Question: Can I take the coupling-constant average of the electron-gas hole at fixed r?

I have the pair distribution function g of the fully polarised electron gas as a function of distance r and density parameter rs, and I want the coupling-constant-averaged hole at rs = 3.25. Since weakening the interaction amounts to lowering rs, can I average g over rs from 0 to 3.25 at each r? And which constraints must a model of the correlation part obey?

Answer

Averaging at fixed r is wrong; you must hold kF r fixed. I will take the wrong route first.

Use Hartree atomic units, the thermodynamic limit and a neutralising background. The density is n = 3/(4π rs³), and the occupied spin has kF = (6π²n)^(1/3) = (9π/2)^(1/3)/rs. Write y = kF r and g = g(y, rs). The structure factor is S(k) = 1 + n∫(g − 1)e^(−ik·r) d³r, and the hole sum rule n∫(g − 1) d³r = −1 says S(0) = 0.

Scale the interaction to λ/r at fixed n. Assume that the fully polarised ground state is homogeneous, isotropic and continuous in λ for 0 ≤ λ ≤ 1, with pair function g_λ. The Hellmann–Feynman theorem gives the exchange-correlation energy per electron,

ε_xc = ∫₀¹ W(λ) dλ,  W(λ) = (n/2)∫(g_λ − 1)/r d³r,  (1)

so you want ḡ = ∫₀¹ g_λ dλ. At λ = 0 the Fermi sea gives the exchange part,

g_x = 1 − 9(sin y − y cos y)²/y⁶,  W(0) = ε_x = −3kF/(4π).  (2)

The wrong attempt

"Coupling λ corresponds to the gas with density parameter s = λ rs, so read off that gas's pair function at the same distance":

g_λ = g(kF(s) r, s) = g(y/λ, λ rs).  (3, wrong)

Averaging gives g_w = ∫₀¹ g(y/λ, λ rs) dλ, where w marks wrong results. The energy integral has measure y dy, so substituting y = λt produces a factor λ². The exchange part becomes

ε_x,w = ε_x ∫₀¹ λ² dλ = −kF/(4π) = −1.61 eV.  (wrong)

The symptom

Count the electrons missing from the hole. At every density n d³r = (2/(3π)) y² dy, so the same substitution produces λ³, and the sum rule for each gas gives

n∫(g_w − 1) d³r = −∫₀¹ λ³ dλ = −1/4.

The hole holds a quarter of an electron, whatever the correlation.

Also, g_x contains no λ, so averaging must leave it unchanged. Yet (2) starts as y²/5, whereas its wrong average, y∫ g_x(t)/t² dt taken from y to ∞, starts as 9πy/35.

The wrongly averaged hole is much too narrow: its pair function climbs linearly from the origin, while g_x rises quadratically and approaches 1 only further out. Both are plotted against y = kF r, in which neither depends on rs. At the marked distance r = rs, where y = 2.42, the wrong average has already reached 0.950, whereas g_x is only 0.724.

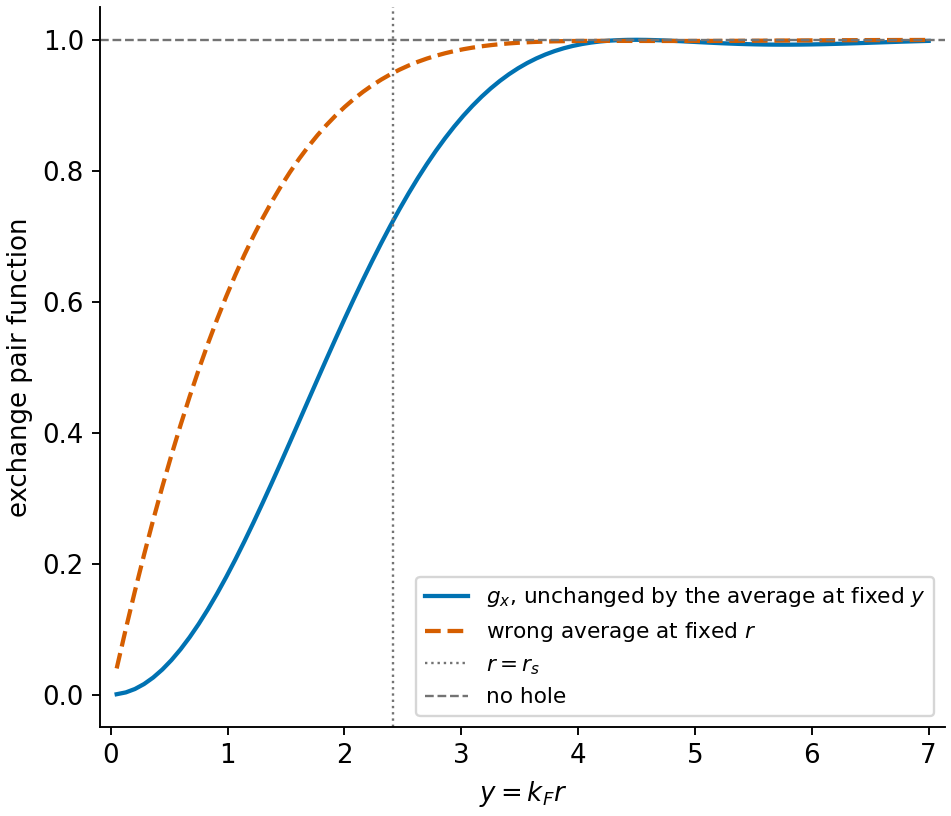

The faulty line

It is (3). The gas at s has density n/λ³. Its hole has the right shape but is narrower by the factor λ, and (3) uses it at density n without stretching it back.

The mended derivation

In coordinates x = kF r, with the background terms scaling like the repulsion,

H_λ = kF² [−½ Σ ∇ₓ² + (λ/kF) Σ 1/x_ij],

where the second sum runs over pairs. The scaled density is 1/(6π²) for every rs, and λ/kF ∝ λ rs. The scaled ground state therefore depends on λ and rs through their product: g_λ = g(y, λ rs), at the same y. Hence

ḡ(y, rs) = (1/rs) ∫ g(y, s) ds, with s from 0 to rs,  (4)

g(y, rs) = ∂[rs ḡ(y, rs)]/∂rs at fixed y.  (5)

Now g_x is unchanged and the hole holds one electron.

Constraints on a model

Write g = g_x + g_c. A model for ḡ must yield, through (5), a g with three properties.

Charge. Both g and g_x obey the sum rule, so ∫₀^∞ y² g_c dy = 0. By (4), the averaged correlation hole also integrates to zero.

Tail. With its oscillations averaged out, g_x − 1 → −9/(2y⁴). The three-dimensional Fourier transform of r is −8π/k⁴ for k > 0. Exchanging the roles of r and k, a term bk in S corresponds to a tail −b/(π²n r⁴) in g, so exchange alone gives S → 3k/(4kF). Take as a premise that the plasmon dominates density fluctuations at small k. The f-sum rule then gives S → k²/(2ω_p), with ω_p² = 4πn. There is no linear term, so g_c must have the smooth tail +9/(2y⁴).

Cusp. For a close pair with relative angular momentum l, cancelling the singular terms in −∇²ψ + ψ/r = Eψ gives ψ ∝ r^l [1 + r/(2l + 2) + …]. Parallel spins require odd l, so l = 1 leads and g = A(r² + r³/2 + …), with A independent of r. The transform of r³ is 96π/k⁶, so for g smooth away from the origin,

S − 1 → 48πnA/k⁶ = 8kF³A/(πk⁶) at large k.

In the unpolarised gas, kF³ = 3π²n and the exchange hole is half as deep, making the correlation tail +9/(4y⁴). There l = 0 is allowed, giving dg/dr = g at r = 0 and S − 1 → −8kF³g(0)/(3πk⁴). Full polarisation removes this k⁻⁴ term because g(0) = 0.

The size of the error

At rs = 3.25, kF = 0.744 bohr⁻¹, and the slip gives:

Hole integral: −1/4 instead of −1.
Exchange pair function at r = rs: 0.950 instead of 0.724.
Exchange energy per electron: −1.61 eV instead of −4.83 eV.

With correlation included, the factor λ² multiplies the whole of W, so

ε_xc,w − ε_xc = −∫₀¹ (1 − λ²) W(λ) dλ.

The ground-state energy is a minimum of functions linear in λ and is therefore concave. Its slope per electron then obeys W(λ) ≤ W(0) = ε_x < 0. The fixed-r average thus puts the exchange-correlation energy too high by at least (2/3)|ε_x| = 3.22 eV per electron.